# Neighbour interference of small contacts under annular light

A small contact receives light from its neighbours through the point response of the projection lens. Under ring illumination this light adds to or subtracts from the contact's own field, depending on the pitch. For $N$ neighbours at distance $p$, the centre intensity changes to first order by

$$
\frac{\Delta I}{I_0}\simeq 2N\,\frac{2J_1(v)}{v}\,J_0(\sigma v),\qquad v=\frac{2\pi\,\mathrm{NA}\,p}{\lambda}.
$$

The derivation below also keeps the second-order term, which decides when a negative first-order value is a real loss.

## Premises and conventions

1. **Coordinates.** All lengths are at wafer scale, with magnification and image inversion removed. Directions are measured from the chief ray. For a reflective mask, this is the chief ray after reflection.
2. **Lens.** The field is scalar. The pupil is a uniformly transmitting disc of numerical aperture $\mathrm{NA}$, without aberration or defocus. The pupil coordinate $\boldsymbol\rho$ is the transverse direction cosine divided by $\mathrm{NA}$, so the pupil is $|\boldsymbol\rho|\le 1$.
3. **Source.** The source is a thin, uniform ring of radius $\sigma$ in the same pupil units, with $0<\sigma\le1$. Its points are mutually incoherent, so their image intensities add. A source point at azimuth $\theta$ has the pupil position $\sigma\mathbf s$, with $\mathbf s=(\cos\theta,\sin\theta)$.
4. **Mask.** One contact lies at the origin and $N$ equal contacts lie at $\mathbf r_1,\dots,\mathbf r_N$, with $|\mathbf r_j|=p$. The background is dark. All contacts have the same amplitude and phase response.
5. **Pinhole limit.** The spectrum of a single contact is constant for spatial frequencies up to $(1+\sigma)\mathrm{NA}/\lambda$. This is the largest difference between a pupil frequency and a source frequency. Each contact can then be replaced by a point emitter of the same strength $a$ for every source point.

The symbol $\lambda$ is the vacuum wavelength, and $\kappa=2\pi\,\mathrm{NA}/\lambda$, so that $v=\kappa p$.

## Step 1: the field from one source point

The source point $\sigma\mathbf s$ illuminates the mask with a plane wave of phase $\kappa\sigma\,\mathbf s\cdot\mathbf r'$. With $\mathbf r_0=\mathbf 0$ for the central contact, the field leaving the mask is

$$
O_\theta(\mathbf r')=a\sum_{j=0}^{N}e^{i\kappa\sigma\mathbf s\cdot\mathbf r_j}\,\delta(\mathbf r'-\mathbf r_j).
$$

Its Fourier component at pupil position $\boldsymbol\rho$ is

$$
\tilde O_\theta(\boldsymbol\rho)=a\sum_{j=0}^{N}e^{i\kappa\sigma\mathbf s\cdot\mathbf r_j}\,e^{-i\kappa\boldsymbol\rho\cdot\mathbf r_j}.
$$

The lens passes the components with $|\boldsymbol\rho|\le1$ and recombines them at the wafer. With constant prefactors absorbed in $a$, the image field is

$$
E_\theta(\mathbf r)=\frac1\pi\int_{|\boldsymbol\rho|\le1}\tilde O_\theta(\boldsymbol\rho)\,e^{i\kappa\boldsymbol\rho\cdot\mathbf r}\,d^2\rho
=a\sum_{j=0}^{N}e^{i\kappa\sigma\mathbf s\cdot\mathbf r_j}\,H(\kappa|\mathbf r-\mathbf r_j|),
$$

where $H$ is the point response of the lens:

$$
H(\kappa r)=\frac1\pi\int_{|\boldsymbol\rho|\le1}e^{i\kappa\boldsymbol\rho\cdot\mathbf r}\,d^2\rho .
$$

## Step 2: the point response

Set $x=\kappa r$ and use polar coordinates in the pupil. The angular integral is

$$
\int_0^{2\pi}e^{ix\rho\cos\phi}\,d\phi=2\pi J_0(x\rho).
$$

The remaining radial integral follows from $\frac{d}{dt}[tJ_1(t)]=tJ_0(t)$:

$$
H(x)=2\int_0^1\rho J_0(x\rho)\,d\rho
=\frac{2}{x^2}\int_0^x tJ_0(t)\,dt
=\frac{2J_1(x)}{x}.
$$

Since $J_1(x)=x/2+O(x^3)$, the normalisation is $H(0)=1$. The response is real, and its sign changes at the positive zeros of $J_1$.

## Step 3: the field at the central contact

At $\mathbf r=\mathbf0$, the central contact contributes $H(0)=1$. Each neighbour contributes the same real factor $H(v)$, multiplied by its illumination phase. If neighbour $j$ lies at azimuth $\phi_j$, then $\kappa\sigma\mathbf s\cdot\mathbf r_j=\sigma v\cos(\theta-\phi_j)$, and

$$
\frac{E_\theta(\mathbf0)}{a}=1+H(v)\,A_\theta,\qquad
A_\theta=\sum_{j=1}^{N}e^{i\sigma v\cos(\theta-\phi_j)}.
$$

The squared magnitude is

$$
\frac{|E_\theta(\mathbf0)|^2}{|a|^2}
=1+2H(v)\sum_{j=1}^{N}\cos[\sigma v\cos(\theta-\phi_j)]+H(v)^2|A_\theta|^2 .
$$

The three terms are the contact's own intensity, its interference with the neighbours, and the intensity brought by the neighbours themselves.

## Step 4: the average over the ring

Incoherent source points add in intensity, so the expression is averaged over $\theta$. A shift of $\theta$ by $\phi_j$ does not change an integral over a full period. Each interference term therefore gives

$$
\frac1{2\pi}\int_0^{2\pi}\cos[\sigma v\cos(\theta-\phi_j)]\,d\theta=J_0(\sigma v).
$$

The azimuth $\phi_j$ has dropped out. Without neighbours, the average intensity is $I_0=|a|^2$. Hence

$$
\frac{\Delta I}{I_0}=2N\,H(v)\,J_0(\sigma v)+H(v)^2S,
\qquad
S=\frac1{2\pi}\int_0^{2\pi}|A_\theta|^2\,d\theta .
$$

Expanding $|A_\theta|^2$ and averaging each pair gives

$$
S=\sum_{j=1}^{N}\sum_{k=1}^{N}J_0(\sigma\kappa|\mathbf r_j-\mathbf r_k|).
$$

The arrangement of the neighbours around the centre enters through $S$. The term linear in $H(v)$ depends on their number and distance alone. Keeping that linear term gives

$$
\boxed{\frac{\Delta I}{I_0}\simeq 2N\,\frac{2J_1(v)}{v}\,J_0(\sigma v)}
$$

The expansion parameter is the neighbour's field $H(v)$ at the centre, relative to the contact's own field.

**Limit check.** As $\sigma\to0$, $J_0(\sigma v)\to1$ and $S\to N^2$. The complete expression becomes $2NH+N^2H^2=(1+NH)^2-1$, which is the result of adding $N+1$ fully coherent fields.

## Step 5: which pitches lose dose

At a fixed exposure time, the dose at the contact centre is proportional to $I$. Its relative change is therefore $\Delta I/I_0$.

The quantity $S$ is an average of a squared magnitude, so $S\ge0$. The triangle inequality gives $|A_\theta|\le N$, so $S\le N^2$. Two statements follow:

- **Necessary condition.** A loss requires $H(v)J_0(\sigma v)<0$. Every pitch that loses dose lies in a negative lobe of the first-order formula.
- **Sufficient condition.** Inside a negative lobe, a loss is certain if $N|H(v)|<2|J_0(\sigma v)|$. Then $H^2S\le N^2H^2<2N|H||J_0|$, and the positive second-order term cannot cancel the negative first-order term.

The edges of a lobe differ in kind. Next to an edge where $H=0$ but $J_0\ne0$, the sufficient condition holds, so the loss reaches that edge. At an edge where $J_0=0$ but $H\ne0$, the complete change is $H^2S\ge0$, so there is no loss at that edge.

Let $j_{n,m}$ be the $m$-th positive zero of $J_n$. The first zeros are $j_{0,1}=2.40$ and $j_{1,1}=3.83$. For $j_{0,1}/j_{1,1}<\sigma\le1$, the source factor changes sign before the lens factor does. The first negative lobe is then

$$
\frac{j_{0,1}}{2\pi\sigma}\,\frac{\lambda}{\mathrm{NA}}<p<\frac{j_{1,1}}{2\pi}\,\frac{\lambda}{\mathrm{NA}} .
$$

The lower edge moves with the ring radius, while the upper edge is set by the lens. Changing $\sigma$ therefore changes which pitches fall in the lobe.

## Extension to a ring of finite width

Consider a uniformly filled annulus between $\sigma_i$ and $\sigma_o$, with the pinhole premise satisfied up to $\sigma_o$. A thin ring of radius $\sigma$ carries the fraction $2\sigma\,d\sigma/(\sigma_o^2-\sigma_i^2)$ of the source power. The source factor $J_0(\sigma v)$ is replaced by its weighted average:

$$
\frac{2}{\sigma_o^2-\sigma_i^2}\int_{\sigma_i}^{\sigma_o}\sigma J_0(\sigma v)\,d\sigma
=\frac{2\,[\sigma_oJ_1(\sigma_ov)-\sigma_iJ_1(\sigma_iv)]}{(\sigma_o^2-\sigma_i^2)\,v}.
$$

The integral uses the same Bessel identity as Step 2. The lens factor $H(v)$ is unchanged, because it does not depend on the source.

## Numerical illustration: a row of three contacts in EUV

Take $\lambda=13.5$ nm, $\mathrm{NA}=0.33$ and a thin ring with $\sigma=0.80$. Two neighbours lie on opposite sides of the central contact, each at $p=50$ nm. The model uses the premises above, including point-like contacts on a dark background.

The distance between the two neighbours is $2p$, so the double sum gives $S=2+2J_0(2\sigma v)$. The complete change is

$$
\frac{\Delta I}{I_0}=4H(v)J_0(\sigma v)+2H(v)^2\,[1+J_0(2\sigma v)].
$$

| Quantity | Value |
|---|---:|
| Scaled distance $v$ | 7.68 |
| Neighbour field $H(v)$ | 0.0461 |
| Source factor $J_0(\sigma v)$ | 0.188 |
| First-order change | 3.47 % |
| Second-order term | 0.471 % |
| Complete change | 3.94 % |

Both factors of the first-order term are positive, so this pitch gains dose. To restore the centre intensity of an isolated contact, the exposure dose must be multiplied by $1/(1+\Delta I/I_0)=0.962$.

The zeros of the two factors locate the neighbouring lobes:

| Range of $p$ | Sign of the first-order change |
|---|---|
| 44.9 nm to 45.7 nm | negative |
| 45.7 nm to 66.2 nm | positive |
| 66.2 nm to 70.4 nm | negative |

The pitch of 50 nm lies in the positive range. By the necessary condition of Step 5, no pitch in that range loses dose at the centre.

The complete change falls below zero over only part of the first negative lobe, which runs from 19.6 nm to 24.9 nm: the loss reaches the upper edge but not the lower one. The curves show the complete and the first-order change against $p$ for two opposite neighbours, with $\lambda=13.5$ nm, $\mathrm{NA}=0.33$ and $\sigma=0.80$ held fixed.

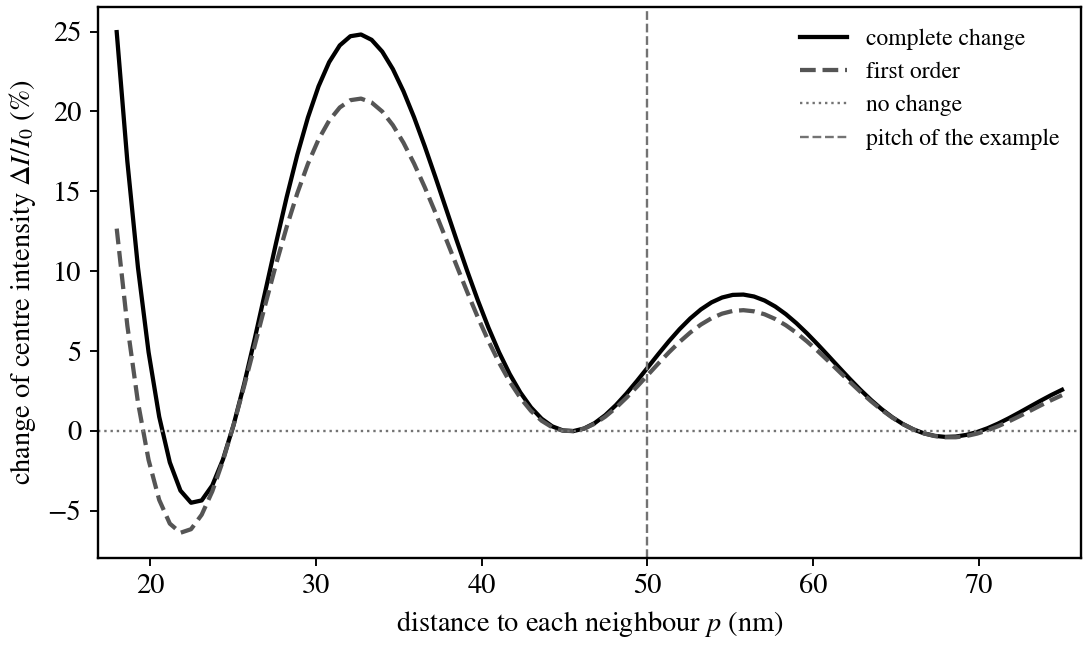

